\section*{Overlap and fringe capacitance at one gate edge}

\textbf{Lecturer.} Draw a cross-section. A gate of thickness \(t_g\) with vertical sidewalls lies on an oxide of thickness \(t_{ox}\) and permittivity \(\varepsilon_{ox}\). The oxide ends flush with the gate and lies on a semiconductor of permittivity \(\varepsilon_s\). A passivation of permittivity \(\varepsilon_{sp}\) fills the space beside the gate. The heavily doped source reaches a distance \(L_{ov}\) under the gate and ends there in a vertical wall of depth \(x_j\). Gate and source are treated as equipotential conductors.

\textbf{Student.} Before any formula: capacitance of what, and per what?

\textbf{Lecturer.} Raise the gate by \(\delta V\) with the source held fixed. The part of the gate charge increment that is matched by opposite charge on the source, divided by \(\delta V\), is our capacitance. It is quoted per unit width and for one edge, and every \(\varepsilon\) is an absolute permittivity. Fixed charge does not change during the step, so it drops out.

\subsection*{Problem 1: one flux tube, and the overlap}

\textbf{Lecturer.} A flux tube of constant thickness \(dr\) crosses layers of lengths \(\ell_i\) and permittivities \(\varepsilon_i\) in series. No charge increment sits between its ends. Find its capacitance per width, then that of the overlap strip.

\subsection*{Solution 1}

\textbf{Student.} The flux is conserved and the thickness is constant, so the displacement increment \(\delta D\) is the same in all layers. The voltage drops add:
\begin{equation}
\delta V=\delta D\sum_i\frac{\ell_i}{\varepsilon_i},
\qquad
dC=\frac{\delta D\,dr}{\delta V}=\frac{dr}{\sum_i \ell_i/\varepsilon_i}.
\label{tube}
\end{equation}
In the overlap each tube is a vertical line of length \(t_{ox}\), and the strip is \(L_{ov}\) long:
\begin{equation}
C_{ov}=\frac{\varepsilon_{ox}L_{ov}}{t_{ox}}.
\label{ov}
\end{equation}
But flux also leaves the gate beyond both ends of that strip.

\textbf{Lecturer.} We assign it to two further families of tubes. One runs from the gate sidewall to the top of the source, the other from the gate underside to the buried source wall. The three families occupy separate regions, so their capacitances add.

\subsection*{Problem 2: the outer fringe}

\textbf{Lecturer.} Let \(O\) be the point on the source surface straight below the gate edge. Find the capacitance between the gate sidewall and the source surface, using quarter circles about \(O\) as field lines.

\subsection*{Solution 2}

\textbf{Student.} Why circles? You could have told me to use ellipses.

\textbf{Lecturer.} Consider two half-planes that meet at a right angle in \(O\), insulated from each other there. Measure the angle \(\theta\) from the source surface and the radius \(r\) from \(O\). The potential
\begin{equation}
\phi=\frac{2\,\delta V}{\pi}\,\theta
\label{wedge}
\end{equation}
is zero on the source plane and \(\delta V\) on the vertical plane. It is linear in \(\theta\) and independent of \(r\), so it satisfies Laplace's equation. Its gradient points along \(\theta\), which makes the field lines circular arcs.

\textbf{Student.} Our sidewall is no half-plane. It starts at height \(t_{ox}\) and stops at \(t_{ox}+t_g\).

\textbf{Lecturer.} There lies the approximation. We keep the wedge field between these two radii and drop all flux outside them. Now use the tube rule.

\textbf{Student.} The arc at radius \(r\) has length \(\pi r/2\), and neighbouring arcs keep their distance \(dr\), so Eq.~\eqref{tube} applies:
\begin{equation}
C_{of}=\int_{t_{ox}}^{t_{ox}+t_g}\frac{2\varepsilon_{sp}}{\pi r}\,dr
=\frac{2\varepsilon_{sp}}{\pi}\ln\!\left(1+\frac{t_g}{t_{ox}}\right).
\label{of}
\end{equation}
Why is it \(\varepsilon_{sp}\) and not \(\varepsilon_{ox}\), when the gate stands on oxide?

\textbf{Lecturer.} The oxide ends flush with the gate, so the arcs lie wholly in the passivation. This requires that the passivation fill the quarter ring between the radii \(t_{ox}\) and \(t_{ox}+t_g\), and that the source surface extend from the gate edge at least to the outer radius.

\textbf{Student.} Then if I double the gate thickness, do I double the fringe?

\textbf{Lecturer.} Subtract the two logarithms. The increase is
\begin{equation}
\Delta C_{of}=\frac{2\varepsilon_{sp}}{\pi}\ln\frac{t_{ox}+2t_g}{t_{ox}+t_g}
<\frac{2\varepsilon_{sp}}{\pi}\ln 2 ,
\end{equation}
because the fraction is below 2. The added metal sits at the far end of the longest arcs.

\subsection*{Problem 3: the inner fringe with an empty channel}

\textbf{Lecturer.} The transistor is off, and no mobile charge in the channel responds to the gate. Find the capacitance between the gate underside and the buried source wall. Take quarter circles in the semiconductor about the upper end of the wall, continued by vertical lines through the oxide.

\subsection*{Solution 3}

\textbf{Student.} A tube that leaves the wall at depth \(r\) reaches the oxide interface at a distance \(r\) from the wall. Doesn't it refract there?

\textbf{Lecturer.} The centre of the circle lies in the interface plane, so the arc meets the interface at a right angle. The normal displacement is continuous across an interface without charge increment, and the tube continues straight up with the same thickness.

\textbf{Student.} So there are two layers in series, an arc of length \(\pi r/2\) and an oxide path of length \(t_{ox}\):
\begin{equation}
C_{if}=\int_0^{x_j}\frac{dr}{\dfrac{\pi r}{2\varepsilon_s}+\dfrac{t_{ox}}{\varepsilon_{ox}}}
=\frac{2\varepsilon_s}{\pi}\ln\!\left(1+\frac{\pi\,\varepsilon_{ox}\,x_j}{2\,\varepsilon_s\,t_{ox}}\right).
\label{if}
\end{equation}
Can I justify these circles by the wedge potential again?

\textbf{Lecturer.} No. Relative to the source, the interface end of a tube rises by
\begin{equation}
\frac{\delta\psi}{\delta V}=\frac{\pi r/(2\varepsilon_s)}{\pi r/(2\varepsilon_s)+t_{ox}/\varepsilon_{ox}},
\end{equation}
which depends on \(r\). The interface is not an equipotential, as the second plate of the wedge was. Here the arcs are a prescribed path, and Eq.~\eqref{if} rests on that premise.

\textbf{Student.} Then give me a check that doesn't use the logarithm. The shortest arcs have length zero, which looks dangerous.

\textbf{Lecturer.} The oxide stays in series, so the integrand at \(r=0\) is \(\varepsilon_{ox}/t_{ox}\), its largest value. Hence
\begin{equation}
C_{if}<\frac{\varepsilon_{ox}x_j}{t_{ox}},
\label{bound}
\end{equation}
and the two sides approach each other as \(x_j\to0\). The inner fringe is worth less than an extra overlap of length \(x_j\).

\textbf{Student.} My notes have \(1+x_j/(2t_{ox})\) inside the logarithm. Where did your \(\pi\) go in that version?

\textbf{Lecturer.} The coefficient of \(x_j/t_{ox}\) is \(\pi\varepsilon_{ox}/(2\varepsilon_s)\). For an assumed permittivity ratio \(\varepsilon_{ox}/\varepsilon_s=1/3\) it equals \(\pi/6=0.524\), which is close to the one half in your notes. For another pair of materials the coefficient has to be computed anew.

\subsection*{Problem 4: what a filled channel does}

\textbf{Lecturer.} Put a mobile sheet of charge at the interface. It is fed from a reservoir at fixed potential, and it takes up charge as a capacitance \(C_{ch}\) per area between interface and reservoir. Find the inner fringe now, and its limit for large \(C_{ch}\).

\subsection*{Solution 4}

\textbf{Student.} The gate still faces the same wall. Why should the geometry care about a few electrons?

\textbf{Lecturer.} Follow the charge. Write \(C_o=\varepsilon_{ox}/t_{ox}\) and \(a=2\varepsilon_s/\pi\), so the arc at radius \(r\) has capacitance \(a/r\) per area. The flux through the oxide ends partly on the sheet and partly on the wall:
\begin{equation}
C_o(\delta V-\delta\psi)=C_{ch}\,\delta\psi+\frac{a}{r}\,\delta\psi .
\label{node}
\end{equation}

\textbf{Student.} I solve for \(\delta\psi\), and I keep the last term because only that charge sits on the wall:
\begin{equation}
\frac{a}{r}\,\frac{\delta\psi}{\delta V}=\frac{a\,C_o}{(C_o+C_{ch})\,r+a}.
\end{equation}
Integration over the wall gives
\begin{equation}
C_{if}(C_{ch})=\frac{a\,C_o}{C_o+C_{ch}}\ln\!\left(1+\frac{(C_o+C_{ch})\,x_j}{a}\right).
\label{screen}
\end{equation}
At \(C_{ch}=0\) this is Eq.~\eqref{if}. For large \(C_{ch}\), though, the logarithm grows. Who wins?

\textbf{Lecturer.} Set \(u=(C_o+C_{ch})x_j/a\). Then \(C_{if}=C_ox_j\ln(1+u)/u\), and
\begin{equation}
\frac{d}{du}\,\frac{\ln(1+u)}{u}=\frac{1}{u^2}\left[\frac{u}{1+u}-\ln(1+u)\right]<0 ,
\end{equation}
since \(\ln(1+u)=\int_0^u ds/(1+s)\) exceeds \(u/(1+u)\). The fringe falls steadily and tends to zero as \(C_{ch}\to\infty\).

\textbf{Student.} So the flux disappears?

\textbf{Lecturer.} It changes its address. In the limit \(\delta\psi\to0\), and the gate charge per area becomes \(C_o\,\delta V\), all of it matched by the sheet. That charge belongs to the channel capacitance \(\varepsilon_{ox}L/t_{ox}\), where \(L\) is the distance between the source and drain walls. Adding an inner fringe on top would count it twice.

\textbf{Student.} Does it matter whether the sheet is an inversion or an accumulation layer?

\textbf{Lecturer.} Equation~\eqref{node} asks for a reservoir at fixed potential. An inversion layer fed by the source meets that condition, and so does an accumulation layer fed by the source or by a body contact held fixed.

\subsection*{Problem 5: a self-aligned IGZO transistor}

\textbf{Lecturer.} Assemble the result and apply it to a self-aligned top-gate IGZO transistor with SiO\(_2\) as gate oxide and passivation. We treat a model device, and all its parameters are assumed. The relative permittivities are 4 for the gate oxide, 4 for the passivation and 15 for the film. The lengths are \(t_{ox}=20\) nm, \(t_g=60\) nm, \(L_{ov}=30\) nm and \(L=1000\) nm. The film is 20 nm thick and doped through its full depth in source and drain. Drain and source are tied together. Find the capacitance per edge in both states, and what it does to an extraction of \(L_{ov}\) and \(L\).

\subsection*{Solution 5}

\textbf{Student.} The sum for one edge with the channel empty is
\begin{equation}
C_{edge}=\frac{\varepsilon_{ox}L_{ov}}{t_{ox}}
+\frac{2\varepsilon_{sp}}{\pi}\ln\!\left(1+\frac{t_g}{t_{ox}}\right)
+\frac{2\varepsilon_s}{\pi}\ln\!\left(1+\frac{\pi\varepsilon_{ox}x_j}{2\varepsilon_st_{ox}}\right).
\label{total}
\end{equation}
But a thin film has no junction depth. What do I use for \(x_j\)?

\textbf{Lecturer.} The doped region ends in a wall as high as the film, so \(x_j\) is the film thickness. The arcs then stay inside the film, and we neglect flux through the layer below it. The arcs from source and drain stay apart because \(L>2x_j\).

\textbf{Student.} Then the three terms are
\begin{align}
C_{ov}&=53.1\ \mathrm{pF/m},\\
C_{of}&=31.3\ \mathrm{pF/m},\\
C_{if}&=29.6\ \mathrm{pF/m},
\end{align}
and \(C_{edge}=114\) pF/m in the off state. The two fringes together exceed the overlap.

\textbf{Lecturer.} Now switch the device on, so that electrons accumulate at the oxide interface.

\textbf{Student.} Your limit was an infinite \(C_{ch}\). I don't have one.

\textbf{Lecturer.} Assume \(C_{ch}=300\,C_o\). Equation~\eqref{screen} then leaves 4.6 percent of the off-state inner fringe. We adopt the limit and drop the term, which gives \(C_{ov}+C_{of}=84.4\) pF/m per edge.

Equation~\eqref{screen}, the inner fringe with a filled channel, is plotted here against \(C_{ch}/C_o\) for our film of thickness \(x_j=20\) nm and relative permittivity 15, under an oxide of thickness \(t_{ox}=20\) nm and relative permittivity 4. The fringe stays near its empty-channel value while \(C_{ch}\) is much smaller than \(C_o\), and falls towards zero once \(C_{ch}\) is much larger. At the assumed on-state ratio, little of it is left.

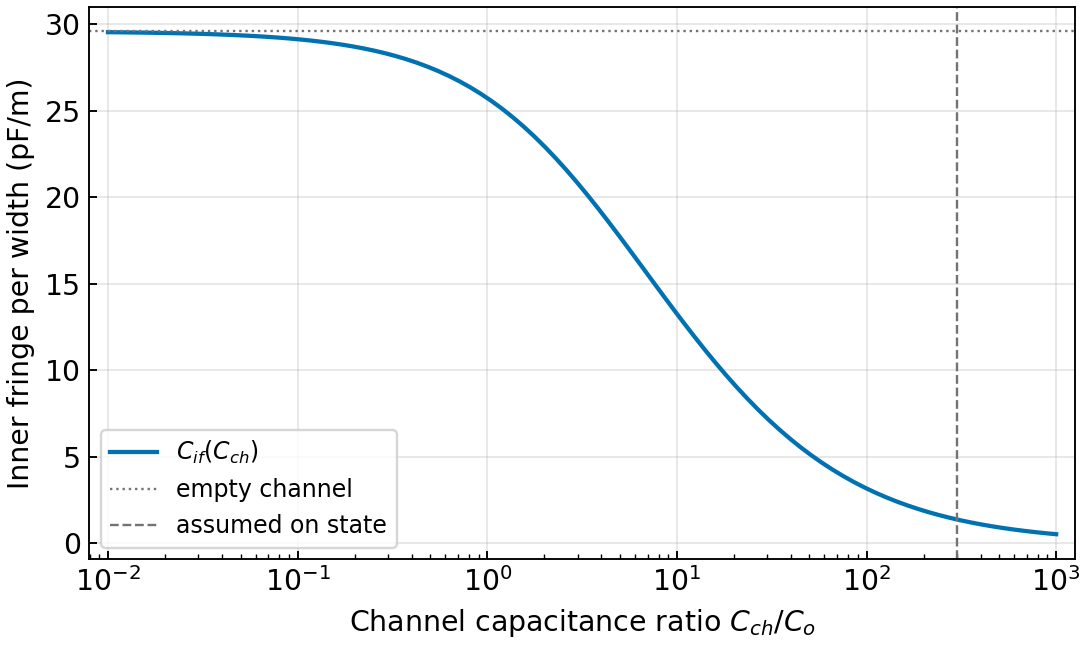

\textbf{Student.} For the extraction I would measure the off-state capacitance between the gate and the tied source and drain, halve it, and read an overlap from the plate formula.

\textbf{Lecturer.} You would obtain
\begin{equation}
L_{ov}^{app}=\frac{t_{ox}}{\varepsilon_{ox}}\,C_{edge}=64.4\ \mathrm{nm},
\end{equation}
more than twice the overlap we put in. The plate formula converts both fringes into length.

\textbf{Student.} Then I take the difference between on and off, and the parasitics cancel.

\textbf{Lecturer.} Write both totals per width before you cancel:
\begin{align}
C_{on}&=\frac{\varepsilon_{ox}L}{t_{ox}}+2\,(C_{ov}+C_{of}),\\
C_{off}&=2\,(C_{ov}+C_{of}+C_{if}).
\end{align}

\textbf{Student.} The overlap and the outer fringe cancel, but the inner fringe appears in one state and not in the other:
\begin{equation}
L^{app}=\frac{t_{ox}}{\varepsilon_{ox}}\,(C_{on}-C_{off})
=L-\frac{2\,t_{ox}}{\varepsilon_{ox}}\,C_{if}=966.6\ \mathrm{nm}.
\end{equation}
The channel comes out too short by 33.4 nm.

\textbf{Lecturer.} And Eq.~\eqref{bound} limits that error without any logarithm: in this model the shortfall is less than \(2x_j\), twice the film thickness.